Scratch counts after Cu polishing with a new pad: from a gamma prior to a forecast

I write λ for the mean number of scratches per unit of inspected Cu area, and I treat it as unknown. These notes rest on four premises.

(i) Given λ, the number of scratches in an inspected area S is Poisson with mean λS.
(ii) Given λ, counts in disjoint areas are independent.
(iii) The same λ holds for every wafer considered here, all of them polished with the same new pad.
(iv) Before any wafer is inspected, λ has a gamma density with shape a > 0 and rate b > 0:

p(λ) = b^a λ^(a−1) e^(−bλ) / Γ(a), λ > 0.

The shape is a pure number. The rate multiplies λ in the exponent, so b is an area. All inspected areas are fixed before counting. I write E for a mean, Var for a variance and Cov for a covariance.

PROBLEM 1. Turning a belief about the density into a and b

I can state a prior mean m and a prior standard deviation s for λ more easily than a shape and a rate. Which a and b belong to them?

Solution. For r = 1, 2 I need the moments

E[λ^r] = (b^a / Γ(a)) ∫₀^∞ λ^(a+r−1) e^(−bλ) dλ.

The substitution u = bλ turns the integral into Γ(a+r) / b^(a+r), so

E[λ^r] = Γ(a+r) / (Γ(a) b^r).

With Γ(a+1) = aΓ(a) this gives E[λ] = a/b and E[λ²] = a(a+1)/b². Hence

Var(λ) = a(a+1)/b² − a²/b² = a/b².

Setting m = a/b and s² = a/b², I divide the first by the second and get b = m/s². Then a = mb gives

a = m²/s², b = m/s².

The relative spread is s/m = 1/√a. The shape alone therefore sets the relative spread of the prior.

PROBLEM 2. What the inspected wafers teach

I inspect several wafers. Wafer i has inspected area Aᵢ and shows kᵢ scratches. Let A = ΣAᵢ and k = Σkᵢ. What is the density of λ after the inspection?

Solution. By premises (i) and (ii) the probability of the observed counts, given λ, is the product

Πᵢ (λAᵢ)^(kᵢ) e^(−λAᵢ) / kᵢ! = C λ^k e^(−λA),

where C = Πᵢ Aᵢ^(kᵢ)/kᵢ! does not contain λ. Bayes' theorem multiplies this by the prior and normalises the product. The factors C, b^a and 1/Γ(a) cancel in the normalisation, which leaves

p(λ | data) ∝ λ^(a+k−1) e^(−(b+A)λ).

This is again a gamma form. Its normalising factor follows from the integral in Problem 1:

p(λ | data) = (b+A)^(a+k) λ^(a+k−1) e^(−(b+A)λ) / Γ(a+k).

So the posterior is gamma with shape a+k and rate b+A. From here on I abbreviate

α = a + k, β = b + A.

Two consequences follow. First, the wafers enter through the sums k and A, so updating after each wafer leads to the same posterior as updating once at the end. Second, for A > 0 the posterior mean can be written as

α/β = [b/(b+A)] (a/b) + [A/(b+A)] (k/A).

It is a weighted average of the prior mean a/b and the observed density k/A. The weights are the two areas b and A, each divided by their sum.

PROBLEM 3. The distribution of a future count

I now ask for the number N of scratches in a new area B > 0, disjoint from the inspected one. What is the probability P(n) that N = n, given the data?

Solution. Given λ, the new count is Poisson with mean λB and independent of the old counts. The data therefore act on N through the posterior of λ, and I average the Poisson probability over that posterior:

P(n) = ∫₀^∞ [(λB)^n e^(−λB) / n!] [β^α λ^(α−1) e^(−βλ) / Γ(α)] dλ.

Collecting the powers of λ and the exponentials gives

P(n) = [B^n β^α / (n! Γ(α))] ∫₀^∞ λ^(α+n−1) e^(−(β+B)λ) dλ.

The integral equals Γ(α+n) / (β+B)^(α+n). With

q = B/(β+B), 1 − q = β/(β+B),

the result is

P(n) = [Γ(α+n) / (n! Γ(α))] (1−q)^α q^n, n = 0, 1, 2, …

This is the negative binomial distribution, in the convention where n starts at zero, α may be any positive real number, and q is the factor raised to the power n.

For sums over n I use the ratio of neighbouring terms. Since Γ(α+n+1) = (α+n)Γ(α+n),

P(0) = (1−q)^α, P(n+1) = P(n) q (α+n)/(n+1).

PROBLEM 4. Mean and variance of the future count

Find the mean and variance of N. Then split the variance into a part due to Poisson counting and a part due to the unknown density.

Solution. I use the generating function G(z) = Σ P(n) z^n. The binomial series

Σ [Γ(α+n) / (n! Γ(α))] y^n = (1−y)^(−α), |y| < 1,

with y = qz gives

G(z) = [(1−q)/(1−qz)]^α = [1 + (B/β)(1−z)]^(−α).

At z = 1 this equals 1, so the probabilities add up to one. The series converges for |z| < 1/q, and 1/q > 1, so I may differentiate it term by term at z = 1:

G′(1) = E[N] = αB/β,
G″(1) = E[N(N−1)] = α(α+1)(B/β)².

The variance is G″(1) + G′(1) − G′(1)², hence

Var(N) = αB/β + α(B/β)² = (αB/β)(1 + B/β).

In the original quantities,

E[N] = B(a+k)/(b+A),
Var(N) = E[N] [1 + B/(b+A)].

The law of total variance gives the split. Given λ, both the mean and the variance of N are λB. Therefore

Var(N) = E[λB] + Var(λB) = Bα/β + B²α/β².

The first term is the counting part and equals the mean. The second is the density part. Its share of the whole variance is

(B/β)/(1 + B/β) = B/(β+B) = q.

So the parameter q of the distribution is also the fraction of the forecast variance that comes from not knowing λ. It exceeds one half when B > β.

A limit ties this to the Poisson law. I hold the mean M = αB/β fixed and let α grow without bound. Then G(z) = [1 + M(1−z)/α]^(−α) tends to e^(−M(1−z)), the generating function of a Poisson count with mean M.

PROBLEM 5. Why the wafers of a lot do not add up independently

The new area consists of j wafers with inspected area w each, so B = jw. A colleague takes the forecast variance of one wafer and multiplies it by j. What is missing?

Solution. Let N₁ and N₂ be the counts on two of the new wafers. Given λ they are independent with mean λw each, so their conditional covariance is zero. What remains is the covariance of the conditional means:

Cov(N₁, N₂) = Var(λw) = w²α/β².

This is positive. Both wafers share the same unknown density, and a high count on one raises the forecast for the other. Dividing by the single-wafer variance (wα/β)(1 + w/β) gives the correlation

ρ = w/(β+w).

The variance of the lot total has j single variances and j(j−1) ordered pairs:

Var(ΣNᵢ) = j(wα/β + w²α/β²) + j(j−1)w²α/β²
= jwα/β + j²w²α/β²
= (Bα/β)(1 + B/β).

This agrees with Problem 4 for the area B = jw. The colleague's product is (Bα/β)(1 + w/β). It lacks the term j(j−1)w²α/β², which is positive for j > 1. The counting part grows as j and the density part as j².

PROBLEM 6. How much area to inspect before forecasting

I want the density part to be at most a fraction r of the forecast variance for an area B, with 0 < r < 1. What inspected area A does this take?

Solution. From Problem 4 the condition is

B/(b+A+B) ≤ r.

The denominator is positive, so this is the same as B ≤ r(b+A+B), or

A ≥ B(1−r)/r − b.

If the right side is zero or negative, the prior alone meets the condition. The counts do not appear, so I can fix the inspection plan before I see a single scratch. The rate b counts as area already inspected.

PROBLEM 7. The new pad: prior, check and posterior

A new pad has been mounted for Cu polishing. For its scratch density I take an assumed prior mean of 0.004 per cm² and an assumed prior standard deviation of 0.002 per cm². The numbers below are therefore those of this model. Each wafer is inspected inside a radius of 147 mm. The first 3 wafers show 5, 2 and 6 scratches. Is the total compatible with the prior at a level of 0.05, and what is the posterior?

Solution. Problem 1 gives the prior parameters

a = m²/s² = 4.0,
b = m/s² = 1000 cm².

The inspected area per wafer is w = π × radius² = 678.9 cm². The data add up to k = 13 scratches in A = 2037 cm².

For the check I use the forecast as it stood before inspection. That is the negative binomial of Problem 3 with α replaced by a, β by b and B by A. Its mean is aA/b = 8.15 and its standard deviation is √[(aA/b)(1 + A/b)] = 4.97. The probability of a total at least as large as the observed one is

1 − Σ P(n), summed from n = 0 to k − 1, = 0.174.

This lies above the chosen level, so by this criterion I keep the prior.

The posterior of Problem 2 then has

α = a + k = 17,
β = b + A = 3037 cm².

The posterior mean density is α/β = 0.00560 per cm², with standard deviation √α/β = 0.00136 per cm². The observed density k/A is 0.00638 per cm². The prior mean carries the weight b/(b+A) = 0.329, which pulls the estimate below the observed density.

PROBLEM 8. The new pad: forecast for the next wafers

The next 5 wafers are polished with the same pad and inspected in the same way. They are put on hold if they show more than 30 scratches in total. Find the mean and standard deviation of the total and the probability of a hold. Compare with a Poisson forecast that treats the posterior mean density as known. Finally, how many wafers would have to be inspected beforehand to bring the density part of the variance down to a fraction of 0.25?

Solution. The new area is B = 3394 cm². The result of Problem 4 gives

E[N] = B(a+k)/(b+A) = 19.0,
Var(N) = E[N] [1 + B/(b+A)] = 40.2,

and a standard deviation of 6.34.

The density part has the share q = B/(b+A+B) = 0.528. It is more than half of the variance, because B is larger than b + A.

The Poisson forecast has the same mean, but its standard deviation is √E[N] = 4.36. The product rule from Problem 5, which adds single-wafer variances as if the wafers were independent, gives 4.82. Both are smaller than the full value.

For the hold I sum the probabilities of Problem 3, starting from P(0) and using the ratio of neighbouring terms:

Pr(N > 30) = 1 − Σ P(n), summed from n = 0 to 30, = 0.0471.

The Poisson forecast puts this probability at 0.00700. It is smaller by a factor of 6.73, although the two forecasts agree on the mean. The difference comes from the uncertainty in λ, which the Poisson forecast leaves out.

The plot below shows both forecasts for the next 5 wafers, as smooth curves through the probabilities at whole n, with α = 17, β = 3037 cm² and B = 3394 cm² held fixed. The negative binomial has a lower peak and is broader than the Poisson forecast of the same mean, and to the right of the hold limit it lies above it.

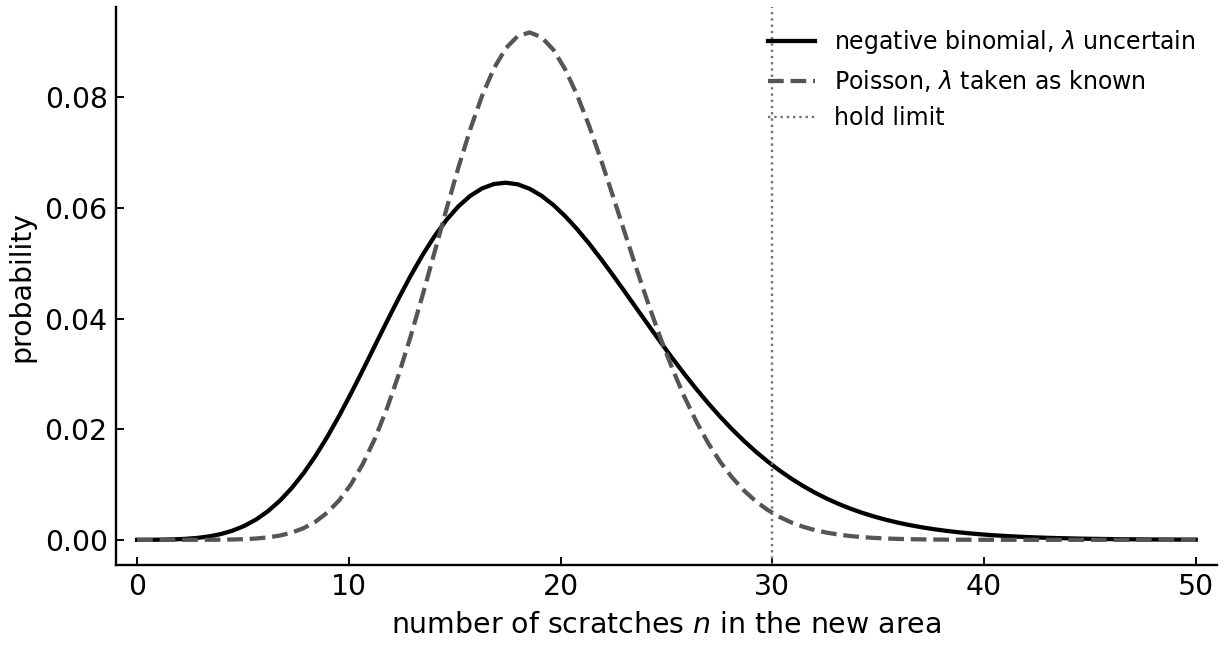

For the inspection plan I put r = 0.25 into Problem 6:

A ≥ B(1−r)/r − b = 9183 cm².

Divided by the area per wafer and rounded up, this is 14 wafers in all, or 11 more than were inspected. The forecast would then apply to the 5 wafers that follow them, with the density part at a fraction 0.244 of the variance. This number does not depend on what the additional wafers show. Their scratches will shift the forecast mean through k, while the split of the variance is set by the areas b, A and B.